# Minimax exponential sums for the MP2 denominator: a missing factor of two

**The first derivation on this page is wrong.** It takes the smallest denominator to be the HOMO–LUMO gap instead of twice the gap. Its exponential sum is not the best one, and its error bound is too large by a factor of at least two.

## Premises

For a closed-shell reference with real canonical orbitals of energies $e_p$, the opposite-spin MP2 energy is

$$E=-\sum_{ijab}\frac{(ia|jb)^2}{D},\qquad D=e_a+e_b-e_i-e_j .$$

Here $i,j$ are active occupied and $a,b$ virtual spatial orbitals, and the integrals are in chemists' notation. Define

$$\Delta=e_{\rm LUMO}-e_{\rm HOMO}>0,\qquad \Omega=e_{\rm top}-e_{\rm low},\qquad S=\sum_{ijab}(ia|jb)^2,$$

where $e_{\rm low}$ is the lowest active occupied level and $e_{\rm top}$ the highest virtual level.

Replacing $1/D$ by $k$ exponentials, each of which factorises into an $ia$ part and a $jb$ part, gives an energy $E^{(k)}$ and leaves the residual

$$\eta(D)=\frac1D-\sum_{\nu=1}^{k}W_\nu e^{-T_\nu D}.$$

The *best* sum minimises the largest $|\eta|$ on the interval spanned by the denominators. The dimensionless version of this problem is

$$r(x)=\frac1x-\sum_{\nu=1}^{k}w_\nu e^{-t_\nu x},\qquad \varepsilon_k(R)=\min_{w,t}\ \max_{1\le x\le R}|r(x)| .$$

We use the alternation theorem for exponential sums. For $R>1$ the best sum exists, is unique and has positive nodes $t_\nu$ and weights $w_\nu$. Its residual reaches $\pm\varepsilon_k$ with alternating signs at $2k+1$ points.

**Setting.** Benzene in cc-pVTZ with the carbon 1s orbitals frozen is represented by a model with these assumed parameters:

- $e_{\rm low}$ = −30 eV and $e_{\rm HOMO}$ = −9 eV
- $e_{\rm LUMO}$ = 3 eV and $e_{\rm top}$ = 330 eV
- $S$ = 1500 eV$^2$

They give $\Delta$ = 12 eV and $\Omega$ = 360 eV. We take $k$ = 3. All numerical results below are the model's.

## The wrong attempt

1. The largest denominator is $D_{\max}=2\Omega$ = 720 eV.
2. The cheapest excitation crosses the gap, so the smallest denominator is $\tilde D_{\min}=\Delta$ = 12 eV.
3. The range is $\tilde R=D_{\max}/\tilde D_{\min}$ = 60. The best three-term sum on $[1,\tilde R]$ has the error $\varepsilon_3(\tilde R)$ = 0.00400.
4. Dividing its nodes and weights by $\Delta$ gives a sum with $|\eta|\le\varepsilon_3(\tilde R)/\Delta$ = 0.333 keV$^{-1}$.
5. **Wrong answer:** this is the best three-term sum for the model, and the smallest energy error that three terms can guarantee from $S$ and the range of denominators is $\tilde B=S\,\varepsilon_3(\tilde R)/\Delta$ = 500 meV.

## The symptom

Comparing $E^{(3)}$ with $E$ reveals no violation of the bound. The fitted interval contains every denominator, so $\tilde B$ is a true bound, although it is not the smallest.

The slip shows when the alternation points are counted. A best three-term sum needs seven of them within the range of the denominators. The table gives their positions $D$ in eV, for this attempt and for the mended sum derived below.

| Sign of $\eta$ | Wrong attempt | Mended |
|---|---|---|
| + | 12 | 24 |
| − | 14.9 | 29.1 |
| + | 25.4 | 47.2 |
| − | 51.0 | 89.1 |
| + | 115 | 184 |
| − | 299 | 410 |
| + | 720 | 720 |

Listing the denominators that enter $E$ gives a smallest value of 24 eV. The first two points of the wrong attempt lie below it, where no denominator exists. **Five alternation points remain where seven are required**, so by the alternation theorem this sum is not the best.

## The faulty line

Line 2 uses the energy of a single excitation. An MP2 denominator belongs to a double excitation:

$$D=(e_a-e_i)+(e_b-e_j).$$

Each bracket lies between $\Delta$ and $\Omega$. The two electrons have opposite spins, so $i=j$ together with $a=b$ is allowed, and both brackets can take an extreme value at once. Hence

$$D_{\min}=2\Delta,\qquad D_{\max}=2\Omega,\qquad R=\frac{D_{\max}}{D_{\min}}=\frac{\Omega}{\Delta}.$$

Line 1 counted both electrons and line 2 counted one. This doubles the range, $\tilde R=2R$, and also doubles the scale factor in line 4.

## The mended derivation

**Alternation.** Suppose $r$ reaches its largest magnitude with alternating signs at $2k+1$ points. If another $k$-term sum had a smaller maximum error, the difference of the two sums would alternate in sign at those points and have at least $2k$ zeros. A nonzero combination of at most $2k$ real exponentials has at most $2k-1$ real zeros, so no better sum exists.

For $k=3$ we therefore solve

$$r(x_m)=(-1)^m\varepsilon_3\quad(m=0,\dots,6),\qquad r'(x_m)=0\quad(m=1,\dots,5),$$

with $x_0=1$ and $x_6=R$. These are twelve equations for six coefficients, five interior points and $\varepsilon_3$. For $R$ = 30 they give $\varepsilon_3$ = 0.00263.

No extremum is missed. The derivative $r'$ is the Laplace transform of a measure with six sign changes, so Descartes' rule of signs allows it at most six zeros. In both the wrong and the mended fit, five lie inside the interval. At the right end $r>0$ and $r'>0$, while $r\to0$ at infinity, which puts the sixth beyond the interval.

**Rescaling.** Put $x=D/D_{\min}$ and divide $r(x)$ by $D_{\min}$:

$$T_\nu=\frac{t_\nu}{D_{\min}},\qquad W_\nu=\frac{w_\nu}{D_{\min}},\qquad \eta(D)=\frac{r(D/D_{\min})}{D_{\min}} .$$

The nodes and weights, in keV$^{-1}$, are:

| $\nu$ | $T_\nu$, wrong | $T_\nu$, mended | $W_\nu$, wrong | $W_\nu$, mended |
|---|---|---|---|---|
| 1 | 2.96 | 2.19 | 8.88 | 6.21 |
| 2 | 27.8 | 17.3 | 50.1 | 28.6 |
| 3 | 138 | 76.5 | 201 | 105 |

**Energy bound.** Subtracting the two energies gives $E^{(k)}-E=\sum_{ijab}(ia|jb)^2\,\eta(D)$. The squared integrals are non-negative, so

$$\boxed{\;|E^{(k)}-E|\le B=\frac{\varepsilon_k(R)}{D_{\min}}\sum_{ijab}(ia|jb)^2,\qquad D_{\min}=2\Delta\;}$$

Equality holds if all of $S$ sits at one alternation point. Any other $k$-term sum has a larger maximum residual, so $B$ is the smallest guarantee that follows from $S$ and the interval alone.

How do the two three-term sums compare where the denominators actually lie? The plot shows their residuals $\eta(D)$ for the benzene model, from $2\Delta$ = 24 eV to $2\Omega$ = 720 eV. The mended residual alternates between ±0.109 keV$^{-1}$ at seven points, including both ends, while that of the wrong attempt swings between ±0.333 keV$^{-1}$ and has only five alternation points in this interval.

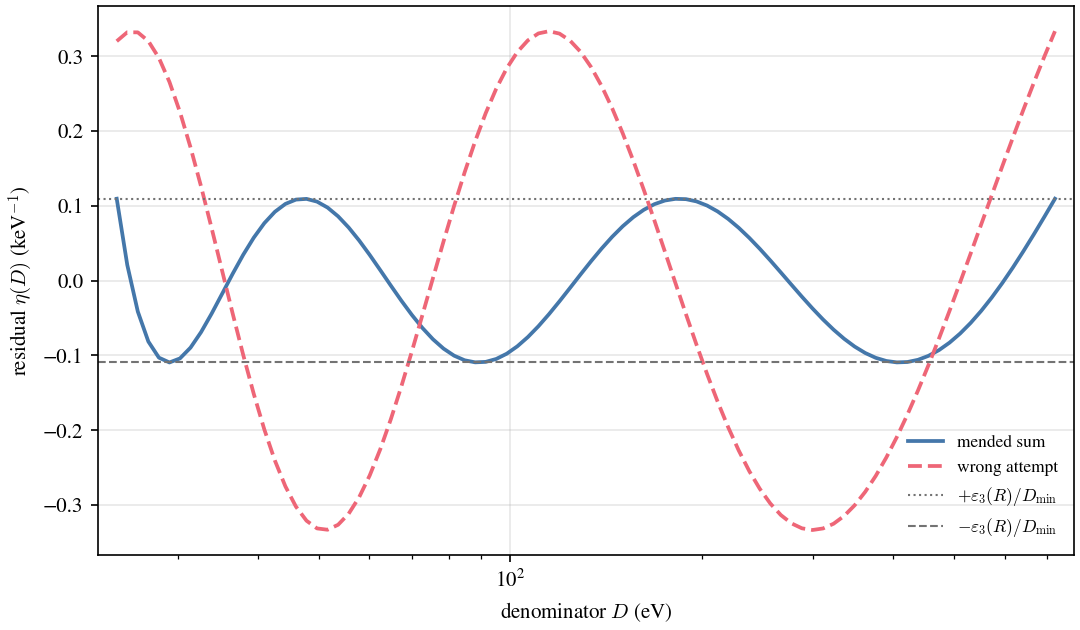

**Rate.** The Braess–Hackbusch bound on the finite interval is

$$\varepsilon_k(R)\le16\exp\!\left(-\frac{\pi^2k}{\ln 8R}\right).$$

Inserting it into $B$ shows that an energy tolerance $\tau$ is met once

$$k\ge\frac{\ln 8R}{\pi^2}\,\ln\frac{16\,S}{D_{\min}\,\tau}.$$

## The size of the error

Because enlarging the interval cannot lower the minimax error, the slip inflates the bound for every $k$ and $R>1$ by

$$\frac{\tilde B}{B}=2\,\frac{\varepsilon_k(2R)}{\varepsilon_k(R)}\ge2 .$$

In the benzene model with three terms the factor is 3.05.

The signed energy error also depends on how $S$ is distributed over the denominators. Assume it is spread uniformly in $\ln D$ between $2\Delta$ and $2\Omega$, with density $S/(D\ln R)$. Integration gives

$$E=-\frac{S}{\ln R}\left(\frac1{2\Delta}-\frac1{2\Omega}\right),$$

$$E^{(k)}=-\frac{S}{\ln R}\sum_\nu W_\nu\left[\mathrm E_1(2\Delta T_\nu)-\mathrm E_1(2\Omega T_\nu)\right],$$

where $\mathrm E_1(z)=\int_z^\infty e^{-u}\,du/u$. The model energy is $E$ = −17.8 eV.

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Smallest denominator used (eV) | 12 | 24 |
| Range of the fit | 60 | 30 |
| Alternation points within $[2\Delta,2\Omega]$ | 5 | 7 |
| Largest residual on $[2\Delta,2\Omega]$ (keV$^{-1}$) | 0.333 | 0.109 |
| Energy bound (meV) | 500 | 164 |
| $E^{(3)}-E$ (meV) | −21.2 | −9.70 |

Both signed errors lie inside their bounds, with positive and negative lobes of $\eta$ partly cancelling. For a tolerance of 0.1 meV, the rate formula asks for 11 terms with the slip and 9 terms with $D_{\min}=2\Delta$.